# Hot-carrier lifetime of an LTPS transistor: what does each change do?

An n-channel low-temperature polysilicon (LTPS) transistor with channel length $L$ = 4 µm is stressed at a drain voltage $V_D$ = 15 V. One quantity is then changed, with all other inputs held:

1. $V_D$ is lowered to 13 V.
2. $L$ is raised to 8 µm.
3. The channel width $W$ is doubled.
4. The gate overdrive $V_{ov}=V_G-V_T$ is raised from an assumed 5 V to 7 V.
5. The length $l$ of the drain field region is raised from an assumed 200 nm to 250 nm.

**Question:** does the lifetime $\tau$ rise or fall each time, and by what factor?

## The lifetime law

Voltages are measured from the source, $q>0$ is the elementary charge, and $\varphi$ is an energy. The peak field at the drain is modelled as

$$E_m=\frac{u}{l},\qquad u=V_D-V_{sat},$$

where $V_{sat}$ is the channel voltage at which the carrier velocity saturates.

An electron that starts with zero kinetic energy gains the damage energy $\varphi$ over a distance $d=\varphi/(qE_m)$, if the field stays at $E_m$ along the flight. Let $\lambda$ be the mean free path of hot electrons between collisions that end such a flight. With exponentially distributed free paths, the chance of reaching $\varphi$ is

$$P=\int_d^\infty \frac{e^{-s/\lambda}}{\lambda}\,ds=e^{-d/\lambda}.$$

The damage rate per unit width is taken as $A\,(I_D/W)\,P$, with constant $A$. Current and field keep their initial values during stress, and $\tau$ is the time at which the damage per unit width reaches a fixed limit $\theta_c$. Then $A(I_D/W)P\,\tau=\theta_c$. With $C=\theta_c/A$,

$$\ln\frac{\tau I_D/W}{C}=\frac{B}{u},\qquad B=\frac{\varphi l}{q\lambda}.$$

Write $J=I_D/W$ and mark changed values with a prime. If $C$ is unchanged,

$$\frac{\tau'}{\tau}=\underbrace{\frac{J}{J'}}_{\text{current factor}}\;\underbrace{\exp\!\left(\frac{B'}{u'}-\frac{B}{u}\right)}_{\text{field factor}}.$$

## How current and saturation voltage respond

The channel charge per area is $C_{ox}(V_{ov}-V)$. The velocity is $\mu E/(1+E/E_c)$ up to the field $E_c$, and $v_s=\mu E_c/2$ above it. Integrating the current equation over the length $L$ gives

$$J=\frac{\mu C_{ox}\,(V_{ov}V_{sat}-V_{sat}^2/2)}{L+V_{sat}/E_c}.$$

At the saturation point, $J=C_{ox}v_s(V_{ov}-V_{sat})$ as well. Equating the two expressions yields

$$V_{sat}=\frac{V_{ov}E_cL}{V_{ov}+E_cL},\qquad J=C_{ox}v_s\frac{V_{ov}^2}{V_{ov}+E_cL}.$$

The model does not subtract the drain region from $L$ and adds no avalanche current. Hence $J$ does not depend on $V_D$ in saturation.

The assumed model parameters are $V_{ov}$ = 5 V, $E_c$ = 10 V/µm, $l$ = 200 nm, $\varphi$ = 3.5 eV and $\lambda$ = 7 nm. They give:

- $V_{sat}$ = 4.44 V and $u$ = 10.6 V
- $B$ = 100 V and $B/u$ = 9.47

All lifetime factors below are results of this model.

## Predict first

**1. Lower drain voltage: longer life.** The current stays the same and the field falls. The local slope is

$$\frac{\partial\ln\tau}{\partial V_D}=-\frac{B}{u^2}.$$

Extended over the whole step, it predicts a factor of 6.02. Since $B/u$ is convex in $u$, the full factor must be larger.

**2. Longer channel: longer life.** Two effects help. The current falls, by less than a factor of 2 because $V_{ov}$ in the denominator $V_{ov}+E_cL$ does not scale with $L$. The saturation voltage rises, which lowers the field. But $V_{sat}$ stays below $V_{ov}$, so the field factor stays below

$$\exp\!\left(\frac{B}{V_D-V_{ov}}-\frac{B}{u}\right),$$

which is 1.69. The lifetime factor therefore lies between 1 and 3.39.

**3. Wider channel: no change.** The total current doubles, but so does the width over which the damage is spread. The law contains $I_D/W$, which stays the same.

**4. Higher gate overdrive: two effects compete.** More current shortens life, while a higher $V_{sat}$ lowers the field and lengthens it. The slopes decide:

$$\frac{\partial\ln\tau}{\partial V_{ov}}=-\left(\frac{2}{V_{ov}}-\frac{1}{V_{ov}+E_cL}\right)+\frac{B}{u^2}\left(\frac{E_cL}{V_{ov}+E_cL}\right)^2.$$

At the starting point, the current term has magnitude 0.378 per volt and the field term 0.709 per volt. The field term wins, so life initially lengthens. Extending the net slope over the step predicts a factor of 1.94.

**5. Longer field region: longer life.** Neither $J$ nor $V_{sat}$ contains $l$. The exponent $B/u$ is proportional to $l$, so it grows by one quarter of 9.47. This adds 2.37 to $\ln\tau$.

## Then calculate

For change 1, $u'$ = 8.56 V. For change 2, $V_{sat}'$ = 4.71 V and $u'$ = 10.3 V. For change 4, $V_{sat}'$ = 5.96 V and $u'$ = 9.04 V. Inserting these values in the ratio formula gives:

| Change | Current factor | Field factor | $\tau'/\tau$ |
|---|---:|---:|---:|
| 1. $V_D$: 15 → 13 V | 1 | 9.16 | 9.16 |
| 2. $L$: 4 → 8 µm | 1.89 | 1.27 | 2.40 |
| 3. $W$ doubled | 1 | 1 | 1 |
| 4. $V_{ov}$: 5 → 7 V | 0.533 | 4.88 | 2.60 |
| 5. $l$: 200 → 250 nm | 1 | 10.7 | 10.7 |

All five signs agree with the predictions. In change 2, the current factor is larger than the field factor: the longer channel helps mainly by carrying less current per width.

## Two design consequences

**A drain-voltage equivalent for channel length.** To get the lifetime gain of change 2 at the original length, set the field factor equal to $r=\tau'/\tau$ from that row:

$$V_D'=V_{sat}+\frac{B}{B/u+\ln r}.$$

This gives $V_D'$ = 14.1 V, a reduction of 0.894 V.

**The gate bias with the shortest life.** Setting the slope in change 4 to zero gives

$$\frac{2}{V_{ov}}-\frac{1}{V_{ov}+E_cL}=\frac{B(E_cL)^2}{\left[E_cL\,V_D-V_{ov}(E_cL-V_D)\right]^2}.$$

The left side falls as $V_{ov}$ rises. Here $E_cL>V_D$, so the right side rises throughout the saturated range $V_{sat}<V_D$. The two sides cross once, at $V_{ov}$ = 3.24 V. Below this overdrive, the current term dominates and raising the gate voltage shortens life. Above it, the field term dominates and raising the gate voltage lengthens life. Change 4 starts above the crossing, so its lifetime gain holds over the whole step.

The lifetime ratio $\tau'/\tau$ and its current and field factors are plotted against the changed overdrive $V_{ov}'$, relative to the starting point $V_{ov}$ = 5 V, with $V_D$ = 15 V, $L$ = 4 µm, $E_c$ = 10 V/µm and $B$ = 100 V held fixed. As the overdrive rises, the current factor falls and the field factor grows, so their product passes through a minimum at $V_{ov}'$ = 3.24 V.

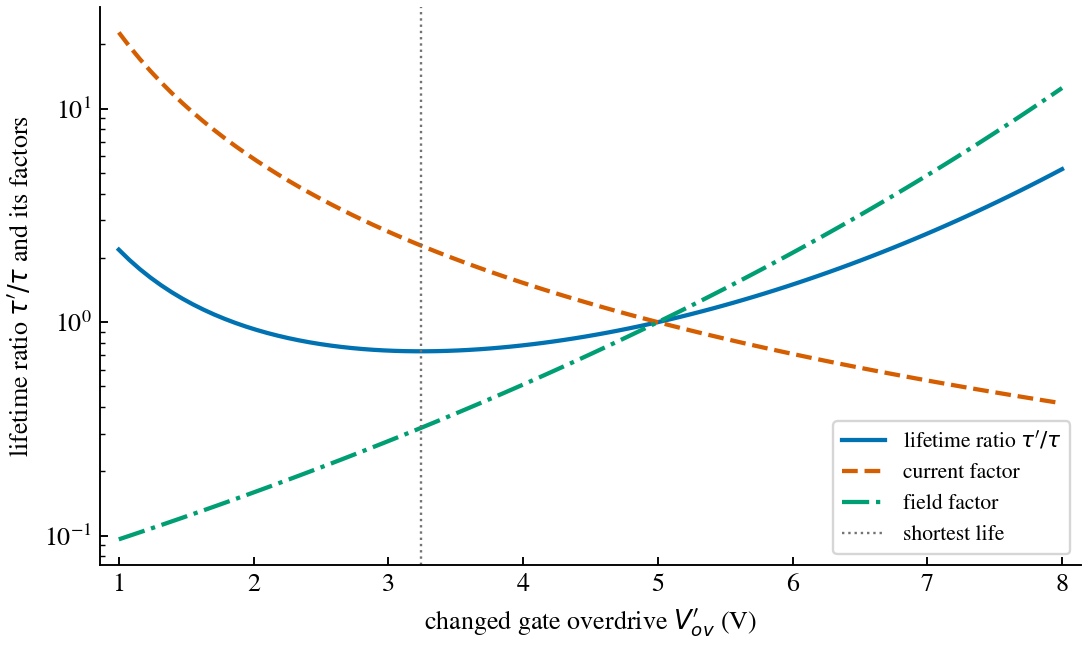

